# The Galitskii-Migdal formula, tested on two electrons

The one-particle Green's function describes adding or removing one electron. Its removal part also fixes the total ground-state energy when the interaction acts between pairs. This guide derives that statement, checks it on a two-site model solved in closed form, and then applies its Hartree-Fock version to an electron gas. At each **Predict** line, stop and answer before reading on.

## 1. The statement and its conventions

Take the Hamiltonian $H=T+V$ with

$$T=\sum_{pq}h_{pq}c_p^\dagger c_q,\qquad V=\tfrac12\sum_{pqrs}v_{pqrs}\,c_p^\dagger c_q^\dagger c_s c_r .$$

The labels run over orthonormal spin-orbitals. $T$ contains every one-body term, including external potentials. The normalized ground state $|0\rangle$ has $N$ electrons and energy $E_0$. The frequency $\omega$ is written as an energy.

Below the chemical potential $\mu$, the spectral function is

$$A_{pq}(\omega)=\sum_n\langle 0|c_q^\dagger|n\rangle\langle n|c_p|0\rangle\,\delta\!\left(\omega-E_0+E_n^{N-1}\right),$$

where $|n\rangle$ are the eigenstates with $N-1$ electrons. We place $\mu$ above all removal energies and below all addition energies. For the time-ordered Green's function, the diagonal elements obey $A_{pp}=\mathrm{Im}\,G_{pp}/\pi$ at $\omega<\mu$.

The Galitskii-Migdal formula reads

$$E_0=\tfrac12\int_{-\infty}^{\mu}\mathrm{Tr}\,[(\omega+h)A(\omega)]\,d\omega,\qquad \langle V\rangle=\tfrac12\int_{-\infty}^{\mu}\mathrm{Tr}\,[(\omega-h)A(\omega)]\,d\omega .$$

**Predict.** Removing an electron removes its interaction with all the others. If you sum this loss over all electrons, how often do you count each pair?

Twice. The operator form of this count is the whole proof. Moving $c_p$ through a two-body term gives

$$[c_p,\,c_a^\dagger c_b^\dagger c_d c_e]=\delta_{pa}c_b^\dagger c_d c_e-\delta_{pb}c_a^\dagger c_d c_e .$$

Multiply by $c_p^\dagger$ from the left and sum over $p$. The two terms are equal, because $-c_b^\dagger c_a^\dagger=c_a^\dagger c_b^\dagger$. A one-body term has a single creation operator and is counted once. Hence

$$\sum_p c_p^\dagger[c_p,H]=T+V+V .$$

Now take the ground-state expectation value. Inserting the states $|n\rangle$ turns the left side into the first moment of $A$:

$$\int_{-\infty}^{\mu}\omega\,\mathrm{Tr}A\,d\omega=\sum_p\langle 0|c_p^\dagger(E_0-H)c_p|0\rangle=\langle T\rangle+2\langle V\rangle .$$

The zeroth moment is the density matrix, $\int_{-\infty}^{\mu}A_{pq}\,d\omega=\langle c_q^\dagger c_p\rangle$, so

$$\int_{-\infty}^{\mu}\mathrm{Tr}[hA]\,d\omega=\langle T\rangle .$$

Half the sum of the two integrals is $E_0$, and half their difference is $\langle V\rangle$.

## 2. Two sites, two electrons

Consider a model of two tunnel-coupled donor sites in a semiconductor. Each site has one orbital, and the site energy is the zero of energy:

$$H=-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\left(n_{1\uparrow}n_{1\downarrow}+n_{2\uparrow}n_{2\downarrow}\right),\qquad t,U>0 .$$

The one-body part is diagonal in the bonding and antibonding orbitals

$$b_\sigma=\frac{c_{1\sigma}+c_{2\sigma}}{\sqrt2},\qquad a_\sigma=\frac{c_{1\sigma}-c_{2\sigma}}{\sqrt2},$$

with $h_{bb}=-t$ and $h_{aa}=+t$.

For two electrons, the interaction couples the doubly occupied bonding state $|bb\rangle=b_\uparrow^\dagger b_\downarrow^\dagger|\mathrm{vac}\rangle$ to its antibonding counterpart $|aa\rangle$. In this basis

$$H=\begin{pmatrix}-2t+U/2&U/2\\U/2&2t+U/2\end{pmatrix}.$$

Set $W=\sqrt{U^2+16t^2}$. The lower eigenvalue and its state are

$$E_0=\frac{U-W}{2},\qquad |0\rangle=\sqrt{w_b}\,|bb\rangle-\sqrt{w_a}\,|aa\rangle,$$

$$w_b=\frac12\left(1+\frac{4t}{W}\right),\qquad w_a=\frac12\left(1-\frac{4t}{W}\right).$$

The remaining two-electron states are three triplets at energy 0, one odd singlet at $U$ and one even singlet at $(U+W)/2$. Since $W>U$, $E_0$ is negative and lies below them all.

**Predict.** Remove a spin-up electron from the bonding orbital. Which state is left, and at what energy $\omega$ does the removal peak lie?

The part $|aa\rangle$ contains no bonding electron, so the part $|bb\rangle$ alone contributes. It leaves one spin-down bonding electron with energy $-t$. The peak is therefore at $\omega_b=E_0+t$, with weight $w_b$. Removing an antibonding electron leaves energy $+t$, so that peak is at $\omega_a=E_0-t$, with weight $w_a$. Spin down gives the same two peaks.

We still need a valid $\mu$. Take $\mu=U/2$. The higher removal peak lies at $E_0+t=\mu+t-W/2$, which is below $\mu$ because $W>4t$. Three electrons on two sites leave exactly one site doubly occupied, so their energies are $U\pm t$. The lowest addition energy is then $U-t-E_0=\mu-t+W/2$, which is above $\mu$.

## 3. Put the peaks into the formula

**Predict.** Before summing anything, compute $\omega+h$ for each peak. What do you notice?

Both peaks give the same value:

$$\omega_b+h_{bb}=(E_0+t)-t=E_0,\qquad \omega_a+h_{aa}=(E_0-t)+t=E_0 .$$

The reason is visible in the states. The electron left behind occupies the same orbital with the opposite spin. It has energy $h$ and no partner to interact with, so $\omega=E_0-h$.

The trace over two spins then gives

$$\tfrac12\cdot2\,[w_bE_0+w_aE_0]=E_0,$$

because $w_b+w_a=1$. The formula reproduces the eigenvalue for every positive $t$ and $U$.

This check uses the sum of the weights but not their separate values. The interaction energy tests those as well:

$$\langle V\rangle=w_b(E_0+2t)+w_a(E_0-2t)=E_0+\frac{8t^2}{W}=\frac U2\left(1-\frac UW\right).$$

An independent route is the Hellmann-Feynman theorem. Because $V$ is proportional to $U$, it gives $\langle V\rangle=U\,\partial E_0/\partial U$. Differentiating $E_0=(U-W)/2$ with $\partial W/\partial U=U/W$ yields the same expression.

### Numbers

Use the assumed parameters $t=$ 2 meV and $U=$ 12 meV. The peaks for one spin are:

| Orbital | $h$ (meV) | $\omega$ (meV) | Weight | $\omega+h$ (meV) |
|---|---|---|---|---|
| bonding | −2 | 0.789 | 0.777 | −1.21 |
| antibonding | 2 | −3.21 | 0.223 | −1.21 |

The formula gives $E_0=$ −1.21 meV. Diagonalising the Hamiltonian in the basis of site occupations gives −1.21 meV. The separate parts are $\langle V\rangle=$ 1.01 meV and $\langle T\rangle=$ −2.22 meV.

**Predict.** Let $U$ grow at fixed $t$. The electrons avoid each other, so $\langle V\rangle$ goes to zero. Does it vanish faster than $E_0$?

No. Expanding $W$ for $U\gg t$ gives the leading terms

$$E_0\to-\frac{4t^2}{U},\qquad \langle V\rangle\to+\frac{4t^2}{U},\qquad \langle T\rangle\to-\frac{8t^2}{U}.$$

The interaction energy cancels half of the kinetic gain, however large $U$ becomes.

$U$ varies along the horizontal axis of the plot, which shows $\langle V\rangle$, $E_0$ and $\langle T\rangle$ with $t$ held at 2 meV. The interaction energy first rises from zero, passes through a maximum and then falls. At large $U$, $\langle V\rangle$ and $E_0$ become near mirror images that approach zero from opposite sides.

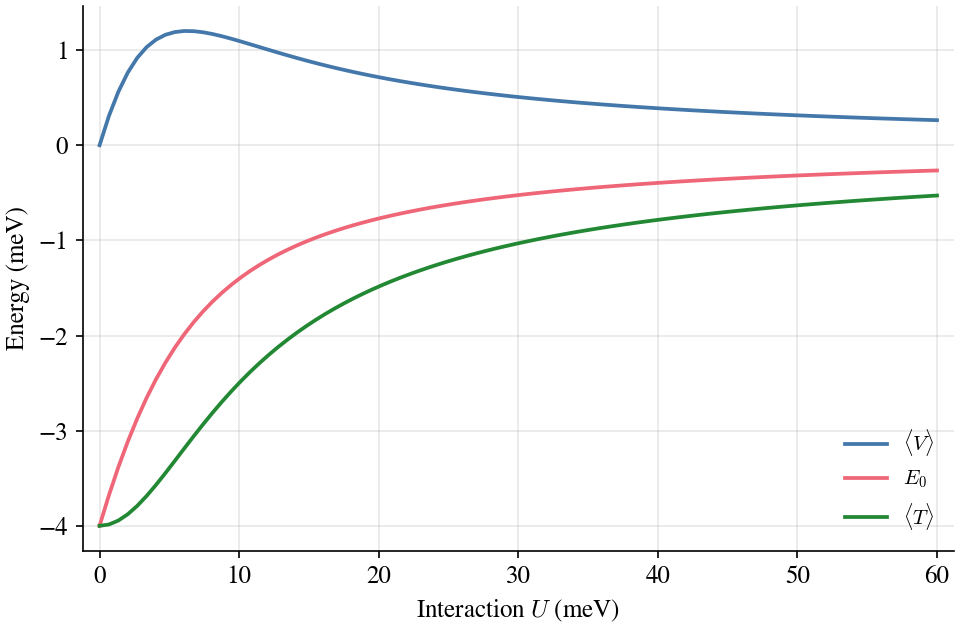

## 4. The Hartree-Fock version

A Hartree-Fock Green's function has one peak of unit weight per orbital. With the occupied levels $e_i$ below $\mu$ and the empty ones above, the integral becomes a sum over occupied spin-orbitals:

$$E_{\mathrm{HF}}=\tfrac12\sum_i^{\mathrm{occ}}(e_i+h_{ii}).$$

**Predict.** In the two-site model, fill the bonding orbital with both spins. What is $e_b$, and what energy follows?

Each electron meets an opposite-spin density of $1/2$ on each site, so $e_b=-t+U/2$. The empty level is $e_a=t+U/2$, and $\mu=U/2$ again lies between them. The formula gives

$$E_{\mathrm{HF}}=\tfrac12\cdot2\left[\left(-t+\tfrac U2\right)+(-t)\right]=-2t+\tfrac U2 .$$

This is the first diagonal element of the two-by-two matrix in Section 2, which is the expectation value of $H$ in $|bb\rangle$. The plain level sum $2e_b=-2t+U$ counts the interaction twice.

For the same parameters $E_{\mathrm{HF}}=$ 2 meV. The difference $E_0-E_{\mathrm{HF}}=2t-W/2$ is the correlation energy of the model, −3.21 meV. The same functional thus returns the energy that belongs to the Green's function supplied: the eigenvalue for the full $G$, the determinant's energy for the Hartree-Fock $G$.

## 5. From two sites to an electron gas

Now apply the Hartree-Fock sum to a model of a heavily doped semiconductor. It has one isotropic parabolic valley with mass $m^*$, relative permittivity $\kappa$, equal spin populations and a uniform neutralizing background. The background cancels the Hartree term, so $h_k=\tfrac12\hbar^2k^2/m^*$. The plane waves up to $k_F$ are filled.

Write $C=q_e^2/(4\pi\varepsilon_0\kappa)$ and $x=k/k_F$. The exchange part of the level is

$$e_k-h_k=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\frac{4\pi C}{|\mathbf k-\mathbf k'|^2}
=-\frac{Ck_F}{\pi x}\int_0^1 y\ln\left|\frac{x+y}{x-y}\right|dy=-\frac{2Ck_F}{\pi}F(x),$$

$$F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .$$

For $x<1$ the expansion $F=1-\sum_{n\ge1}x^{2n}/(4n^2-1)$ shows that $F$ falls with $x$. For $x>1$ both $1/x$ and the logarithm in the integral fall with $x$. The levels therefore rise with $k$ throughout, and $\mu=e_{k_F}$ separates filled from empty states.

**Predict.** The formula averages $\tfrac12(e_k+h_k)$ over the Fermi sphere. What fraction of the average exchange shift enters the energy?

Half of it, since $\tfrac12(e_k+h_k)=h_k+\tfrac12(e_k-h_k)$. With the sphere average $3\int_0^1F(x)\,x^2dx=3/4$,

$$\frac{E_x}{N}=\frac12\left(-\frac{2Ck_F}{\pi}\right)\frac34=-\frac{3Ck_F}{4\pi}.$$

Let $a^*=\hbar^2/(m^*C)$ be the effective Bohr radius and $\mathrm{Ry}^*=C/(2a^*)$ the effective rydberg. The density $n$ defines $r_s$ through $4\pi(r_sa^*)^3/3=1/n$, so $k_F=(9\pi/4)^{1/3}/(r_sa^*)$. Then

$$\frac{E_{\mathrm{HF}}}{N}=\left[\frac35\left(\frac{9\pi}{4}\right)^{2/3}\frac1{r_s^2}-\frac{3}{2\pi}\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}\right]\mathrm{Ry}^* .$$

The two coefficients are 2.21 and 0.916. Setting $m^*=m_e$ and $\kappa=1$ turns $\mathrm{Ry}^*$ into the ordinary rydberg and leaves the coefficients unchanged.

For assumed values $m^*/m_e=$ 0.3, $\kappa=$ 12 and $n=$ 10²⁰ cm$^{-3}$, the model has $r_s=$ 0.631 and $\mathrm{Ry}^*=$ 28.3 meV. Its exchange energy is −41.1 meV per electron.

**Predict.** What would the exchange energy be if you summed the levels $e_k$ without the formula's average with $h_k$?

It would be twice as large, −82.3 meV per electron. This is the double counting of pairs from Section 1, and the factor $\tfrac12$ together with the added $h$ removes it in the gas just as it does on two sites.